**Notes: pairwise loss of OH from a row in which nothing moves**

Premises. I treat a bridging row of TiO2(110) as an infinite chain of equivalent sites. A site either carries an OH group or does not. Two OH groups on neighbouring sites can react:

OH + OH → H2O(gas) + lattice O + vacancy

Both sites then stop being OH sites. The rate constant k belongs to one neighbouring OH pair, whichever of its two sites becomes the vacancy. It may vary in time through the temperature, but it does not depend on what surrounds the pair. Hydrogen does not hop, water does not return, and different rows do not react with each other. At the start each site carries OH with probability θ0, independently of all others.

Notation. P_n is the probability that n given successive sites all carry OH, so the coverage per bridging site is θ = P_1. The number of water molecules released per site is w. Instead of time I use the dimensionless dose s = ∫ k dt, counted from the start.

**Problem 1. The loss equations**

Find dP_n/ds from the premises, and relate the release of water to P_2.

*Solution.* I fix a string of n sites that all carry OH and list the reactions that spoil it.

Inside the string there are n − 1 neighbouring pairs. Each reacts at unit rate in s, which gives the loss (n − 1)P_n.

At each end one more pair straddles the border. It can react if the site just outside also carries OH, and then n + 1 successive sites are filled. The two ends together give the loss 2P_(n+1).

A reaction elsewhere leaves the string alone, and no reaction creates OH. Hence

dP_n/ds = −(n − 1)P_n − 2P_(n+1), n = 1, 2, 3, …

For n = 1 this is dθ/ds = −2P_2. The chain has one neighbouring pair of sites per site, so dw/ds = P_2. It follows that θ + 2w = θ0: each molecule costs two OH groups.

I check the counting on a closed ring of four sites. Let X be the probability that all four are filled and Y the probability that one neighbouring pair is left. The full ring has four reactive pairs, so dX/ds = −4X and dY/ds = 4X − Y. Averaged over positions, P_1 = X + Y/2, P_2 = X + Y/4 and P_3 = X. Then

dP_1/ds = −4X + (4X − Y)/2 = −2X − Y/2 = −2P_2

dP_2/ds = −4X + (4X − Y)/4 = −3X − Y/4 = −P_2 − 2P_3

Both agree with the general equation.

**Problem 2. Solving the whole hierarchy**

Each P_n calls for P_(n+1). Solve the infinite set without cutting it off, starting from P_n = θ0^n.

*Solution.* I first remove the loss inside the string by setting F_n = e^((n−1)s) P_n. The internal terms cancel:

dF_n/ds = −2e^((n−1)s) P_(n+1) = −2e^(−s) F_(n+1)

The factor e^(−s) disappears if I use u = 1 − e^(−s) as the variable, because du/ds = e^(−s). What remains is

dF_n/du = −2F_(n+1)

Repeating the derivative m times gives (−2)^m F_(n+m). At u = 0 its value is (−2)^m θ0^(n+m), so the Taylor series about u = 0 is

F_n = Σ_m (−2u)^m θ0^(n+m)/m! = θ0^n exp(−2θ0 u)

I must show that the remainder vanishes. Since P_(n+m) is a probability, F_(n+m) is at most e^((n+m−1)s) up to the dose s. The remainder after m terms is therefore at most (2u)^m e^((n+m−1)s)/m!. At fixed s the factorial wins and this tends to zero as m grows. The series is thus the solution, and there is no second one among probabilities.

Going back to P_n,

P_n = θ0^n e^(−(n−1)s) exp[−2θ0(1 − e^(−s))]

and for n = 1

θ = θ0 exp[−2θ0(1 − e^(−s))]

The ratio P_(n+1)/P_n = θ0 e^(−s) does not depend on n. Given a filled string, the next site is filled with probability θ0 e^(−s), however long the string is.

**Problem 3. What stays behind**

Let s grow without limit. How much OH is stranded, in what arrangement, and which starting coverage strands the most?

*Solution.* As s → ∞, e^(−s) → 0 and

θ∞ = θ0 exp(−2θ0)

The stranded fraction of the initial OH is f = θ∞/θ0 = exp(−2θ0). For n ≥ 2, P_n → 0, so every survivor has non-OH sites on both sides. The reaction stops for lack of neighbours while OH is still present.

From an initially full row the fraction is e^(−2) = 0.135. This is the Flory residue.

For the dependence on the start I differentiate:

dθ∞/dθ0 = (1 − 2θ0) exp(−2θ0)

This is positive below θ0 = 1/2 and negative above it. The largest residue is 1/(2e) = 0.184 OH per site, left by a half-filled row. A full row ends with less OH than a half-filled one, because its groups start with more partners.

The total release of water per site follows from θ + 2w = θ0:

w∞ = θ0[1 − exp(−2θ0)]/2

For θ0 → 0, w∞/θ0² → 1. In this limit the yield equals the initial number of neighbouring pairs per site.

**Problem 4. The same residue by counting segments**

Recover θ∞ without the rate equations. Start with a finite segment of n filled sites, bounded by non-OH sites, and let M_n be the mean number of OH groups left at the end.

*Solution.* M_0 = 0 and M_1 = 1. For n ≥ 2 the first reaction picks one of the n − 1 pairs with equal probability. It leaves two separate segments of lengths j and n − 2 − j, with j from 0 to n − 2. Both contribute the same sum, so

(n − 1)M_n = 2(M_0 + M_1 + … + M_(n−2))

I collect the M_n in G(x) = Σ M_n x^n. It converges for |x| < 1 because M_n is at most n. The recursion becomes

xG′ − G = 2x²G/(1 − x), or G′/G = 1/x − 2 + 2/(1 − x)

Integration, with G ≈ x for small x, gives

G(x) = x e^(−2x)/(1 − x)²

Reading off the coefficient of x^n,

M_n = Σ_(j=0)^(n−1) (n − j)(−2)^j/j!

For four sites the sum is two thirds. Direct counting agrees: of the three possible first reactions, the middle one strands two groups and the other two strand none.

Now the random row. For θ0 < 1, a given site begins a filled segment of length n with probability (1 − θ0)² θ0^n, since the sites before and after must be non-OH. The survivors per site are

θ∞ = (1 − θ0)² Σ M_n θ0^n = (1 − θ0)² G(θ0) = θ0 exp(−2θ0)

This is the result of Problem 3, reached by a separate route.

The sum for M_n also shows the effect of ends. As n grows, Σ(−2)^j/j! tends to e^(−2) and Σ j(−2)^j/j! tends to −2e^(−2), so M_n approaches (n + 2)e^(−2). A long filled segment strands as much as if it were two sites longer. For a segment of twelve sites the sum gives M_12 = 1.89, or 0.158 per site, which is above the infinite-row value.

**Problem 5. Contrast with second-order decay**

Replace the true pair probability P_2 by θ², as if the OH groups were randomly mixed at every moment. Compare the two coverages at equal dose.

*Solution.* The equation closes at once: dθ/ds = −2θ². I call its solution θ_mix:

θ_mix = θ0/(1 + 2θ0 s)

It tends to zero as s → ∞, so random mixing has no stranded fraction.

The difference lies in the pairs. In the immobile row

P_2/θ² = e^(−s) exp[2θ0(1 − e^(−s))]

This ratio is 1 at the start, because the start is random, and it tends to zero at large s. Its logarithm has the initial slope 2θ0 − 1. Below half filling the row immediately has fewer pairs than a random mixture of equal coverage. Above half filling it first has more.

The coverages show the same thing. They share the initial value and the initial slope −2θ0². Their second derivatives at s = 0 are

immobile row: 2θ0² + 4θ0³

random mixing: 8θ0³

The difference, row minus mixture, is 2θ0²(1 − 2θ0). From a full row it is negative, so the immobile row at first loses OH faster than the mixture. The order must reverse, since one coverage stops at e^(−2) and the other goes to zero. For θ0 = 1 the curves cross at s = 2.75, where both coverages equal 0.154.

The dose s runs along the horizontal axis of the plot, which shows the coverage θ of the immobile row and of the random mixture, both for θ0 = 1. The row at first lies below the mixture, but after the crossing it levels off at the Flory residue e^(−2) while the mixture keeps falling.

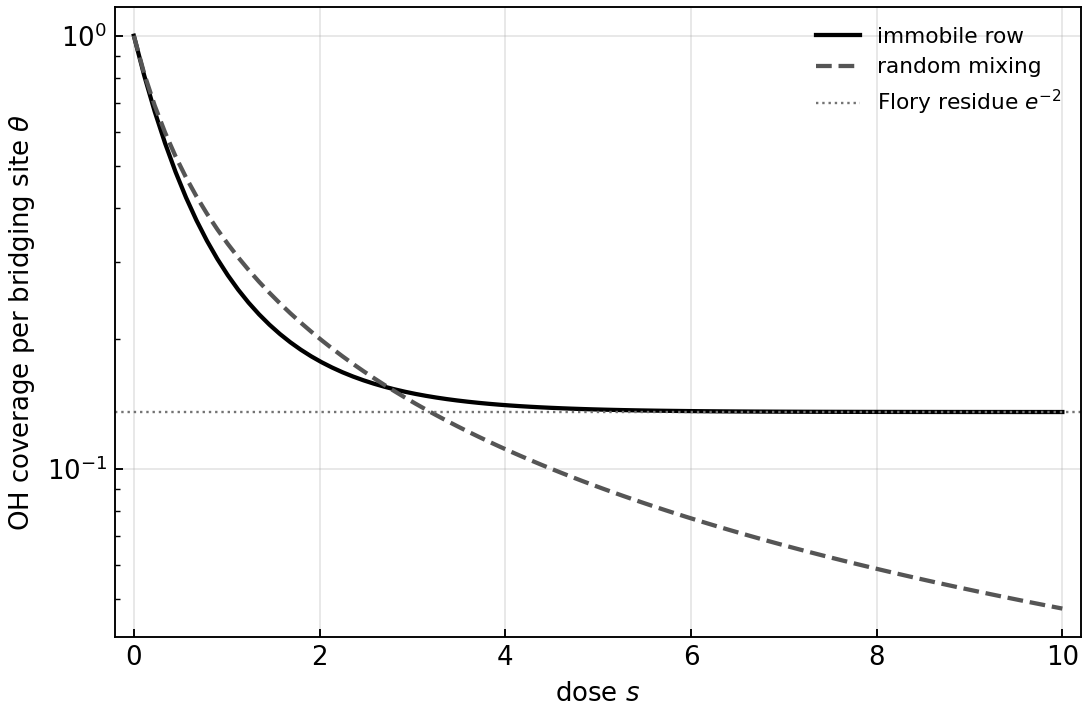

**Problem 6. The desorption peak in a heating ramp**

The temperature rises as T = T0 + βt from the start temperature T0, and k = ν exp(−E/(kB T)) with constant ν and E. Find the dose s(T) and the condition for the maximum of the water rate, for the immobile row and for random mixing.

*Solution.* With dt = dT/β,

s(T) = (ν/β)[J(T) − J(T0)]

J(T) = T exp(−E/(kB T)) − (E/kB) E1(E/(kB T))

where E1(x) is the integral of e^(−v)/v from v = x to infinity. Differentiating J returns exp(−E/(kB T)), as it must.

The water rate per site is r = kP_2. From Problem 2,

ln P_2 = 2 ln θ0 − s − 2θ0(1 − e^(−s))

d(ln P_2)/ds = −1 − 2θ0 e^(−s)

Since ds/dT = k/β and d(ln k)/dT = E/(kB T²), the maximum obeys

E/(kB T²) = (k/β)(1 + 2θ0 e^(−s)) (immobile row)

For θ0 → 0 the bracket becomes 1, and this is the peak condition of a first-order process. The reason is that isolated pairs decay independently: P_2 ≈ θ0² e^(−s).

For random mixing r = kθ_mix², and d(ln θ_mix²)/ds = −4θ_mix. Hence

E/(kB T²) = (k/β) 4θ_mix (random mixing)

Here θ_mix is at most θ0, so at the peak kT² is at least βE/(4θ0 kB). This bound grows without limit as θ0 → 0. Because kT² increases with T, the peak temperature of the mixture also rises without limit. The immobile row has a finite low-coverage peak.

**Problem 7. Water from the bridging rows of TiO2(110)**

Apply the results to rows with θ0 = 0.1, 0.5 and 1. Find the stranded OH and the water yield per area. Then follow the full row through a hold at 450 K and, separately, a ramp from 300 K to 600 K at β = 2 K/s.

*Solution, part a: how much.* I take the bulk-terminated (110) surface as the model, with one bridging site in each rectangular cell of sides c (along the row) and √2 a (across the rows). The compiled lattice constants of rutile are a = 4.59308 Å and c = 2.95889 Å (295 K; listed by Burdett 1987), and I keep the cell fixed at these values. The site density is

N = 1/(√2 a c) = 5.20 × 10¹⁴ cm⁻²

With θ∞ = θ0 exp(−2θ0) and the water yield N(θ0 − θ∞)/2 I get:

θ0 | stranded fraction f | θ∞ | stranded OH (cm⁻²) | water released (cm⁻²)
--- | --- | --- | --- | ---
0.1 | 0.819 | 0.0819 | 4.26 × 10¹³ | 4.72 × 10¹²
0.5 | 0.368 | 0.184 | 9.57 × 10¹³ | 8.22 × 10¹³
1 | 0.135 | 0.135 | 7.04 × 10¹³ | 2.25 × 10¹⁴

In the row that starts full, the survivors have a mean spacing c/θ∞ = 2.19 nm. None of these numbers contains ν, E or β. They follow from the cell, the random start, the immobility and a dose large enough to finish the reaction.

*Part b: how long.* For the kinetics I use a model with an assumed prefactor ν = 10¹³ s⁻¹ and an assumed activation energy E = 1.3 eV. At 450 K this gives k = 0.0276 s⁻¹.

I ask when the coverage of the initially full row has come down to (1 + δ)θ∞ with δ = 0.01. From Problem 2, θ/θ∞ = exp(2θ0 e^(−s)), so for θ0 = 1

s = ln[2/ln(1 + δ)] = 5.30

and the hold lasts t = s/k = 192 s. At this dose the coverage is 0.137 in the immobile row and 0.0862 under random mixing. The mixture has already passed below the residue.

*Part c: the ramp.* The conditions of Problem 6, solved with the same assumed ν and E, give these peak temperatures:

θ0 | immobile row (K) | random mixing (K)
--- | --- | ---
0.1 | 471.3 | 495.0
1 | 460.9 | 462.2

Going from the higher to the lower coverage moves the peak up by 10.4 K in the immobile row and by 32.8 K in the mixture. The smaller shift belongs to the row, in which pairs that have no further neighbours decay by a first-order law.

At the end of the ramp the dose is s = 1330. The row that started full still carries θ = 0.135, equal to the Flory residue to the figures printed. Random mixing would leave 3.75 × 10⁻⁴. More heating changes the second number but cannot lower the first beyond e^(−2): under the premises used here, the remaining OH groups have no neighbour with which to form water.